# Virtual correction to Coulomb scattering of slow electrons

An electron scattered by a nucleus can emit and reabsorb a virtual photon (the vertex correction), and the field of the nucleus can create a virtual electron–positron pair (vacuum polarisation). We derive the fractional change of the cross section caused by these two processes, and then add the emission of photons too soft to be resolved. At each **Predict**, work out an answer before reading on.

## 1. Conventions and premises

We set $\hbar=c=1$ and use Heaviside–Lorentz units, so that $e^2=4\pi\alpha$. The metric is $(+,-,-,-)$. The Dirac matrices obey $\{\gamma^\mu,\gamma^\nu\}=2g^{\mu\nu}$, with $\sigma^{\mu\nu}=\frac i2[\gamma^\mu,\gamma^\nu]$ and $\hat a=\gamma^\mu a_\mu$. Spinors are normalised to $\bar uu=2m$, where $m$ is the electron mass.

The electron has energy $E$, kinetic energy $T=E-m$ and speed $\beta$. Its four-momentum changes from $p$ to $p'$ as it turns through an angle $\theta>0$, and its spinor changes from $u$ to $u'$. For elastic scattering the transfer $q=p'-p$ has $q^0=0$, and

$$Q^2\equiv-q^2=4E^2\beta^2\sin^2\frac\theta2,\qquad p\cdot p'=m^2+\frac{Q^2}{2}.$$

The premises are these.

1. The nucleus is a fixed, unscreened point charge. The electron's potential energy is $-Z\alpha/r$, with Fourier transform $-4\pi Z\alpha/Q^2$, and the amplitude is taken to first order in it.
2. Radiative corrections are taken to relative order $\alpha$, with electron loops and no other charged field. Mass and charge are renormalised on shell.
3. Ultraviolet divergences are regularised in $d=4-2\epsilon$ dimensions. Infrared divergences are regularised by giving the photons emitted by the electron a mass $\lambda$. Terms that vanish as $\epsilon\to0$ or $\lambda\to0$ are dropped.
4. The beam is unpolarised and the final spin is not observed. The electron is slow, $\beta\ll1$, and we keep the leading order in $\beta^2$ of the correction.
5. The detector counts every electron that has lost less energy than $\Delta E$, where $\lambda\ll\Delta E\ll T$ and $\Delta E\ll\beta Q$.

The Feynman rules in Feynman gauge are $-ie\gamma^\mu$ for a vertex, $i(\hat k+m)/(k^2-m^2)$ for an electron line and $-ig_{\mu\nu}/(k^2-\lambda^2)$ for a photon line. A closed electron loop carries a trace and a factor $-1$. Each denominator includes $+i0$.

Both loops reduce to the Wick-rotated integral

$$I_n(\Delta)=\int\!\frac{d^d\ell}{(2\pi)^d}\frac1{(\ell^2-\Delta)^n}=\frac{i(-1)^n\,\Gamma(n-d/2)}{(4\pi)^{d/2}\,\Gamma(n)}\,\Delta^{d/2-n}.$$

For $\epsilon\to0$ this gives

$$I_2=\frac{i}{16\pi^2}(C-\ln\Delta),\qquad I_3=-\frac{i}{32\pi^2\Delta},\tag{1}$$

where $C$ contains the pole $1/\epsilon$ and is independent of $\Delta$. Writing $\ell^2=(\ell^2-\Delta)+\Delta$ and using $\Gamma(s+1)=s\Gamma(s)$ gives

$$\int\!\frac{d^d\ell}{(2\pi)^d}\frac{\ell^2}{(\ell^2-\Delta)^3}=\frac d4I_2,\qquad \int\!\frac{d^d\ell}{(2\pi)^d}\frac{\ell^2}{(\ell^2-\Delta)^2}=\frac{d}{d-2}\,\Delta I_2.\tag{2}$$

By symmetry, odd powers of $\ell$ integrate to zero, and $\ell^\mu\ell^\nu$ may be replaced by $g^{\mu\nu}\ell^2/d$.

## 2. What the cross section needs from the loops

Lorentz covariance, parity and current conservation restrict the vertex between on-shell spinors to the form $F_1\gamma^\mu+F_2\,i\sigma^{\mu\nu}q_\nu/2m$. The form factors $F_1=1+\delta F_1$ and $F_2$ depend on $Q^2$, and $\delta F_1$ and $F_2$ are of order $\alpha$. A static potential couples to the component $\mu=0$. Let vacuum polarisation multiply the potential by $1+\bar\Pi$. Up to an overall phase the amplitude is then

$$\mathcal M=\frac{4\pi Z\alpha}{Q^2}(1+\bar\Pi)\,\bar u'(F_1\gamma^0+F_2S)u,\qquad S\equiv\frac{i\sigma^{0\nu}q_\nu}{2m}.$$

> **Predict.** The form factor $F_2$ describes an anomalous magnetic moment. Does it drop out of the unpolarised cross section in an electrostatic field?

It does not. The Gordon identity for $\mu=0$ reads

$$\bar u'Su=\bar u'\left(\gamma^0-\frac Em\right)u,\tag{3}$$

so the spin average needs two traces:

$$\tfrac12\mathrm{Tr}\big[(\hat p'+m)\gamma^0(\hat p+m)\gamma^0\big]=2(2E^2-p\cdot p'+m^2)=4E^2-Q^2,$$

$$\tfrac12\mathrm{Tr}\big[(\hat p'+m)\gamma^0(\hat p+m)\big]=4mE.$$

The first is the Born term. With our normalisation the golden rule gives $d\sigma/d\Omega=\overline{|\mathcal M|^2}/16\pi^2$, and therefore

$$\frac{d\sigma_{\rm Born}}{d\Omega}=\frac{Z^2\alpha^2(4E^2-Q^2)}{Q^4}.\tag{4}$$

By (3), the interference of $\gamma^0$ with $S$ is $(4E^2-Q^2)-(E/m)\,4mE=-Q^2$, which is not zero. Each correction interferes with the Born amplitude twice in $|\mathcal M|^2$, so to order $\alpha$

$$\delta_{\rm virt}\equiv\frac{d\sigma}{d\sigma_{\rm Born}}-1=2\,\delta F_1-\frac{2Q^2}{4E^2-Q^2}F_2+2\bar\Pi.\tag{5}$$

For slow electrons the coefficient of $F_2$ is $-Q^2/2m^2$, already of order $\beta^2$. We thus need $F_2$ at $Q=0$, and $\delta F_1$ and $\bar\Pi$ to first order in $Q^2/m^2$.

## 3. The vertex loop

If the virtual photon carries momentum $k$, the Feynman rules add to $\gamma^0$ the term

$$V=-ie^2\!\int\!\frac{d^dk}{(2\pi)^d}\frac{\gamma^\nu(\hat p'-\hat k+m)\gamma^0(\hat p-\hat k+m)\gamma_\nu}{(k^2-2p\cdot k)(k^2-2p'\cdot k)(k^2-\lambda^2)}.$$

### Combining the denominators

Give the three denominators the Feynman weights $x$, $y$ and $z=1-x-y$, in the order written. Their reciprocal product becomes $2\int dx\,dy\,(\ell^2-\Delta)^{-3}$, with $\ell=k-xp-yp'$ and $\Delta=(xp+yp')^2+z\lambda^2$.

Now put $x=w\xi$ and $y=w(1-\xi)$, with $w$ and $\xi$ between 0 and 1. Then $z=1-w$ and $dx\,dy=w\,dw\,d\xi$. With the abbreviation $h=\xi(1-\xi)$, the value of $p\cdot p'$ gives

$$\Delta=\Delta_0+w^2hQ^2,\qquad \Delta_0=w^2m^2+(1-w)\lambda^2.$$

### Reducing the numerator

After the shift, the numerator has a part quadratic in $\ell$, a linear part that integrates to zero, and a part $N_0$ free of $\ell$.

> **Predict.** Which part diverges in the ultraviolet, and which form factor receives the divergence?

The quadratic part diverges, because it behaves as $\int d^4\ell/\ell^4$. Applying $\gamma^\nu\gamma^\mu\gamma_\nu=(2-d)\gamma^\mu$ twice turns it into $(2-d)^2\ell^2\gamma^0/d$. It is proportional to $\gamma^0$ and so belongs to $F_1$. By (2) its integral is $(1-\epsilon)^2I_2\,\gamma^0$.

The integral of $N_0$ converges in the ultraviolet, so we may reduce $N_0$ in four dimensions. Define $a=p-xp-yp'$ and $a'=p'-xp-yp'$. The identities $\gamma^\nu\gamma^\rho\gamma^\tau\gamma_\nu=4g^{\rho\tau}$ and $\gamma^\nu\gamma^\rho\gamma^\mu\gamma^\tau\gamma_\nu=-2\gamma^\tau\gamma^\mu\gamma^\rho$ give

$$N_0=-2\hat a\gamma^0\hat a'+4m(a+a')^0-2m^2\gamma^0.$$

To use the Dirac equations $\bar u'\hat p'=m\bar u'$ and $\hat pu=mu$, write $a=zp'-(1-x)q$ and $a'=zp+(1-y)q$. Since $q^0=0$, we have $\hat q\gamma^0=-\gamma^0\hat q=2mS$ and $\hat q\gamma^0\hat q=Q^2\gamma^0$. Between the spinors, therefore,

$$\hat a\gamma^0\hat a'=\big[z^2m^2-(1-x)(1-y)Q^2\big]\gamma^0-2m^2z(2-w)S.$$

The middle term of $N_0$ equals $8mzE$, which (3) converts to $8m^2z(\gamma^0-S)$. Collecting terms gives

$$N_0=2(Am^2+BQ^2)\gamma^0-4m^2w(1-w)S,$$

$$A=2-2w-w^2,\qquad B=1-w+w^2h.$$

Inserting the integrals (1), we obtain

$$V=\frac{\alpha}{2\pi}\int_0^1\!d\xi\int_0^1\!w\,dw\left[(C-2-\ln\Delta)\gamma^0-\frac{N_0}{2\Delta}\right].\tag{6}$$

### The magnetic form factor

The coefficient of $S$ in (6) is $F_2$. At $Q=0$ its integrand stays finite for $\lambda=0$, where $\Delta=w^2m^2$. Hence

$$F_2(0)=\frac{\alpha}{2\pi}\int_0^1 2(1-w)\,dw=\frac{\alpha}{2\pi}.\tag{7}$$

### The charge form factor

> **Predict.** The coefficient of $\gamma^0$ still contains $C$. Which diagrams remove it, and what value of $F_1(0)$ do they leave?

The self-energy diagrams on the two external electron lines remove it. After mass renormalisation they multiply the amplitude by the wave-function constant $Z_2$. By the Ward identity, $Z_2-1$ is minus the coefficient of $\gamma^0$ in $V$ at $Q=0$. They therefore subtract that value and leave $F_1(0)=1$:

$$\delta F_1=\frac{\alpha}{2\pi}\int_0^1\!d\xi\int_0^1\!w\,dw\left[-\ln\frac{\Delta}{\Delta_0}-\frac{Am^2+BQ^2}{\Delta}+\frac{Am^2}{\Delta_0}\right].$$

The ratio $w^2hQ^2/\Delta_0$ is at most $Q^2/4m^2$, whatever the value of $\lambda$, so we may expand in $Q^2$ under the integral. Set $\eta=\lambda/m$ and $W=w^2+(1-w)\eta^2$. With $\int_0^1h\,d\xi=\frac16$, the first-order term is

$$\delta F_1=\frac{\alpha Q^2}{2\pi m^2}\int_0^1\!dw\left[-\frac{w^3}{6W}-\frac{w(1-w+w^2/6)}{W}+\frac{w^3A}{6W^2}\right].\tag{8}$$

> **Predict.** Set $\eta=0$ in (8). Which terms diverge, and at which end of the interval?

The second and third terms then behave as $1/w$ near $w=0$. This is the infrared divergence. The regulator acts where $w$ is of order $\eta$, and there $W$ may be replaced by $w^2+\eta^2$ with an error that vanishes as $\eta\to0$. With $L=\ln(m/\lambda)$, the two singular integrals are

$$\int_0^1\!\frac{w\,dw}{w^2+\eta^2}=\frac12\ln\frac{1+\eta^2}{\eta^2}\to L,$$

$$\int_0^1\!\frac{w^3\,dw}{(w^2+\eta^2)^2}=\frac12\ln\frac{1+\eta^2}{\eta^2}-\frac1{2(1+\eta^2)}\to L-\frac12.$$

In all remaining pieces we may set $\eta=0$. The three terms of (8) then integrate to

$$-\frac1{12}-\left(L-1+\frac1{12}\right)+\frac16\left(2L-1-2-\frac12\right)=-\frac23L+\frac14.$$

The charge form factor is therefore

$$\delta F_1=-\frac{\alpha Q^2}{3\pi m^2}\left(\ln\frac m\lambda-\frac38\right).\tag{9}$$

## 4. Vacuum polarisation

The electron loop inserted into the photon line from the nucleus is

$$i\Pi^{\mu\nu}=-e^2\!\int\!\frac{d^dk}{(2\pi)^d}\frac{\mathrm{Tr}\big[\gamma^\mu(\hat k+m)\gamma^\nu(\hat k+\hat q+m)\big]}{(k^2-m^2)\big[(k+q)^2-m^2\big]}.$$

> **Predict.** Does this loop need the photon mass? Will it raise or lower the cross section?

Give the second denominator the Feynman weight $\xi$ and shift to $\ell=k+\xi q$. The denominator becomes $(\ell^2-D)^2$ with $D=m^2-hq^2$. Since $D\ge m^2$ for spacelike $q$, there is no infrared divergence and no need for $\lambda$.

After odd powers of $\ell$ are dropped, the trace is

$$4\left[\left(\frac2d-1\right)\ell^2g^{\mu\nu}-2h\,q^\mu q^\nu+(m^2+hq^2)g^{\mu\nu}\right].$$

By the second formula in (2), $(2/d-1)\ell^2$ may be replaced by $-D$ under the integral. The trace then reduces to $8h(q^2g^{\mu\nu}-q^\mu q^\nu)$. With (1) we find

$$\Pi^{\mu\nu}=(q^2g^{\mu\nu}-q^\mu q^\nu)\,\Pi,\qquad \Pi=-\frac{2\alpha}{\pi}\int_0^1\!h\,(C-\ln D)\,d\xi.$$

The term $q^\mu q^\nu$ vanishes against the conserved electron current. The insertion thus adds $(-i/q^2)(iq^2\Pi)(-i/q^2)=(-i/q^2)\Pi$ to the propagator $-i/q^2$, which multiplies the potential by $1+\Pi$.

On-shell renormalisation absorbs the value of $\Pi$ at $Q=0$ into the charge. The remainder is

$$\bar\Pi=\frac{2\alpha}{\pi}\int_0^1\!h\ln\left(1+\frac{hQ^2}{m^2}\right)d\xi\simeq\frac{\alpha Q^2}{15\pi m^2},\tag{10}$$

where the last step expands the logarithm and uses $\int_0^1h^2\,d\xi=\frac1{30}$. The result is positive, so vacuum polarisation strengthens the potential and raises the cross section.

## 5. The virtual correction

> **Predict.** Insert (7), (9) and (10) into (5). Does the constant $\frac38$ survive?

It cancels. The magnetic term in (5) is $-\alpha Q^2/4\pi m^2$, and with a common factor taken out the three contributions are

$$\delta_{\rm virt}=-\frac{2\alpha Q^2}{3\pi m^2}\bigg[\underbrace{\ln\frac m\lambda-\frac38}_{F_1}\ \underbrace{+\ \frac38}_{F_2}\ \underbrace{-\ \frac15}_{\bar\Pi}\bigg].$$

At leading order in $\beta^2$ we have $Q^2=4m^2\beta^2\sin^2(\theta/2)$. Under premises 1 to 4 the virtual correction is therefore

$$\boxed{\delta_{\rm virt}=-\frac{8\alpha}{3\pi}\,\beta^2\sin^2\frac\theta2\left[\ln\frac m\lambda-\frac15\right]}\tag{11}$$

## 6. Adding the unresolved photons

> **Predict.** Equation (11) diverges as $\lambda\to0$. Which events counted by the detector are missing from it?

By premise 5, the detector also counts an electron that has emitted a real photon of energy $\omega<\Delta E$. That final state differs from the elastic one, so its probability adds to the elastic probability.

Let the photon have four-momentum $k=(\omega,\mathbf k)$, with $\omega^2=\mathbf k^2+\lambda^2$, and polarisation vector $\zeta$. Emission changes the electron's momentum by an amount of order $\omega/\beta$. Premise 5 makes this small compared with $Q$, so we keep the elastic momentum transfer and the leading power of $k$.

Emission after the scattering replaces $\bar u'$ by

$$e\,\bar u'\hat\zeta^*\,\frac{\hat p'+\hat k+m}{2p'\cdot k+\lambda^2}\simeq e\,\frac{p'\cdot\zeta^*}{p'\cdot k}\,\bar u'.$$

Here we anticommuted $\hat p'$ to the left and used the Dirac equation. Emission before the scattering gives the same factor with $p$ in place of $p'$ and the opposite sign, because its denominator is $-2p\cdot k+\lambda^2$. The Born amplitude is thus multiplied by $e\,\zeta^*\!\cdot J$, where

$$J^\mu=\frac{p'^\mu}{p'\cdot k}-\frac{p^\mu}{p\cdot k}.$$

The three polarisations of a massive photon sum to $-g_{\mu\nu}+k_\mu k_\nu/\lambda^2$. Since $k\cdot J=0$, the second term drops out. Relative to the Born cross section, the emission contributes

$$\delta_{\rm soft}=e^2\!\int_{\omega<\Delta E}\frac{d^3k}{(2\pi)^3\,2\omega}\,\big(|\mathbf J|^2-J_0^2\big).$$

For an electron of velocity $\mathbf v$, we have $p^\mu/(p\cdot k)=(1,\mathbf v)/(\omega-\mathbf k\cdot\mathbf v)$. To first order in the velocities, with $\Delta\mathbf v=\mathbf v'-\mathbf v$, this gives $\mathbf J=\Delta\mathbf v/\omega$ and $J_0=\mathbf k\cdot\Delta\mathbf v/\omega^2$. The average of $(\mathbf k\cdot\Delta\mathbf v)^2$ over photon directions is $\kappa^2|\Delta\mathbf v|^2/3$, where $\kappa=|\mathbf k|$. Hence

$$\delta_{\rm soft}=\frac\alpha\pi|\Delta\mathbf v|^2\int_0^{\sqrt{\Delta E^2-\lambda^2}}\frac{\kappa^2\,d\kappa}{\omega^3}\left(1-\frac{\kappa^2}{3\omega^2}\right).$$

> **Predict.** Would it give the same answer to set $\kappa=\omega$ and cut the integral off below at $\omega=\lambda$?

That shortcut gives $\frac23\ln(\Delta E/\lambda)$ for the integral. To evaluate the integral as it stands, use the photon speed $t=\kappa/\omega$ as the variable, for which $d\kappa/\omega=dt/(1-t^2)$. The upper limit is $t_1=\sqrt{1-\lambda^2/\Delta E^2}$, and

$$\int_0^{t_1}\!\frac{t^2(1-t^2/3)}{1-t^2}\,dt=\int_0^{t_1}\!\left[\frac{2}{3(1-t^2)}-\frac23+\frac{t^2}3\right]dt=\frac23\,\mathrm{artanh}\,t_1-\frac23t_1+\frac{t_1^3}9.$$

As $\lambda\to0$, we have $t_1\to1$ and $\mathrm{artanh}\,t_1\to\ln(2\Delta E/\lambda)$. The integral becomes $\frac23\ln(2\Delta E/\lambda)-\frac59$. The shortcut thus misses the constant $\frac23(\ln2-\frac56)$, which shows that the real photon must be given the same regulator as the virtual one.

With $|\Delta\mathbf v|^2=4\beta^2\sin^2(\theta/2)$, the result is

$$\delta_{\rm soft}=\frac{8\alpha}{3\pi}\,\beta^2\sin^2\frac\theta2\left[\ln\frac{2\Delta E}{\lambda}-\frac56\right].\tag{12}$$

> **Predict.** Add (11) and (12). What takes the place of $\lambda$, and what is the new constant?

The prefactors are equal and opposite. The logarithms combine as $\ln(m/\lambda)-\ln(2\Delta E/\lambda)=\ln(m/2\Delta E)$, and the constants combine as $\frac56-\frac15=\frac{19}{30}$. Under premises 1 to 5, the counted cross section is $d\sigma_{\rm Born}(1+\delta)$ with

$$\boxed{\delta=-\frac{8\alpha}{3\pi}\,\beta^2\sin^2\frac\theta2\left[\ln\frac{m}{2\Delta E}+\frac{19}{30}\right]}\tag{13}$$

This correction is independent of both $\lambda$ and $Z$. It is negative, because $\Delta E\ll m$ makes the bracket positive. Its magnitude is greatest at $\theta=\pi$, and it grows as $\Delta E$ is reduced, since fewer radiating electrons are then counted.

## 7. Numerical illustration: backscattering from carbon

Electrons with $T$ = 20 keV strike a carbon hard mask on a wafer. We consider a single scattering through $\theta=\pi$, counted with $\Delta E$ = 100 eV. As an assumed model, the scatterer is the fixed, unscreened point charge of premise 1, with $Z$ = 6.

The electron rest energy is 511.0 keV, so $\beta^2=1-m^2/(m+T)^2$ = 0.0739. The ratios in premise 5 are $\Delta E/T$ = 0.0050 and $\Delta E/\beta Q$ = 0.0013. Equation (4), multiplied by $(\hbar c)^2$ to restore the units, gives a Born cross section of 1.12 × 10⁻²² cm² per steradian.

The prefactor common to (11), (12) and (13) is

$K=\dfrac{8\alpha}{3\pi}\beta^2\sin^2\dfrac\theta2$ = 4.58 × 10⁻⁴.

> **Predict.** If the regulator $\lambda$ is lowered, how does each of $\delta_{\rm virt}$, $\delta_{\rm soft}$ and their sum change?

The virtual part falls and the soft part rises by the same amount, $K$ times the logarithm of the factor by which $\lambda$ was lowered. For two assumed values of $\lambda$, equations (11) and (12) give:

| $\lambda$ (eV) | $\delta_{\rm virt}$ (%) | $\delta_{\rm soft}$ (%) | Sum (%) |
|---|---|---|---|
| 0.1 | -0.698 | 0.310 | -0.388 |
| 0.001 | -0.909 | 0.521 | -0.388 |

Equation (13) gives the sum directly. The logarithm is $\ln(m/2\Delta E)$ = 7.85, and adding $\frac{19}{30}$ makes the bracket 8.48. Multiplying by $-K$ gives the model's correction at order $\alpha\beta^2$: $\delta$ = −0.39 %.

Compared with $\delta_{\rm virt}$ and $\delta_{\rm soft}$, which both depend on the regulator, their sum stays flat when the three are plotted against $\lambda$ at $T$ = 20 keV, $\theta=\pi$ and $\Delta E$ = 100 eV. On the logarithmic axis the two parts are straight lines of opposite slope: for each decade by which $\lambda$ is lowered, the virtual part falls and the soft part rises by 0.105 percentage points. Only the sum, −0.39 %, is observable.

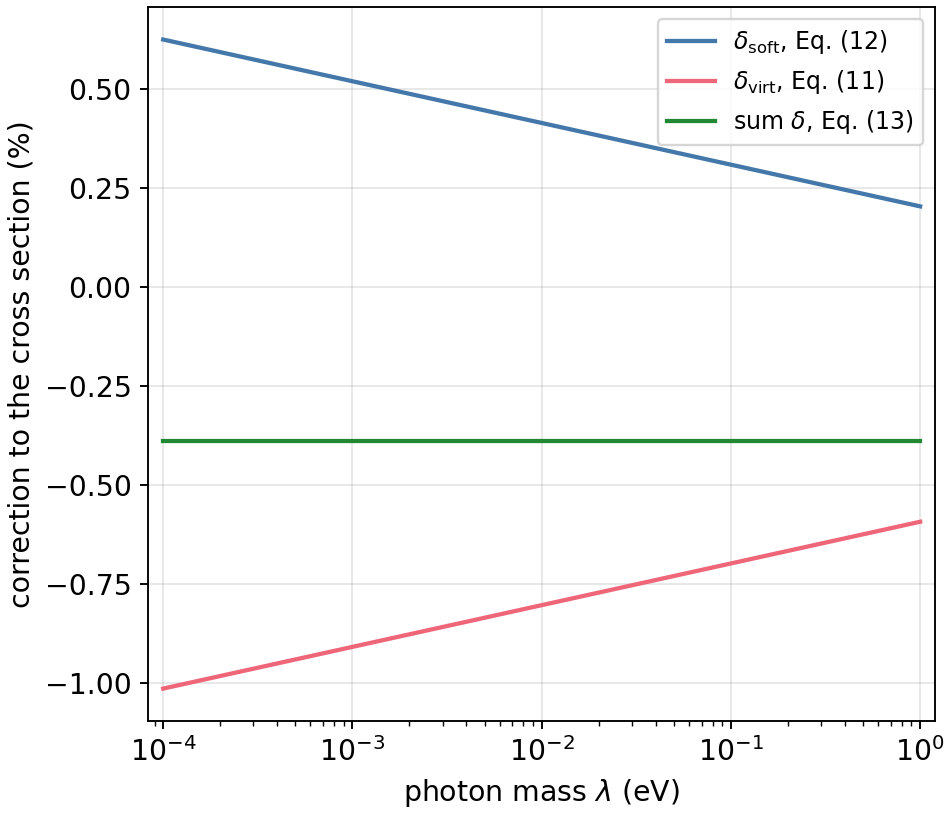

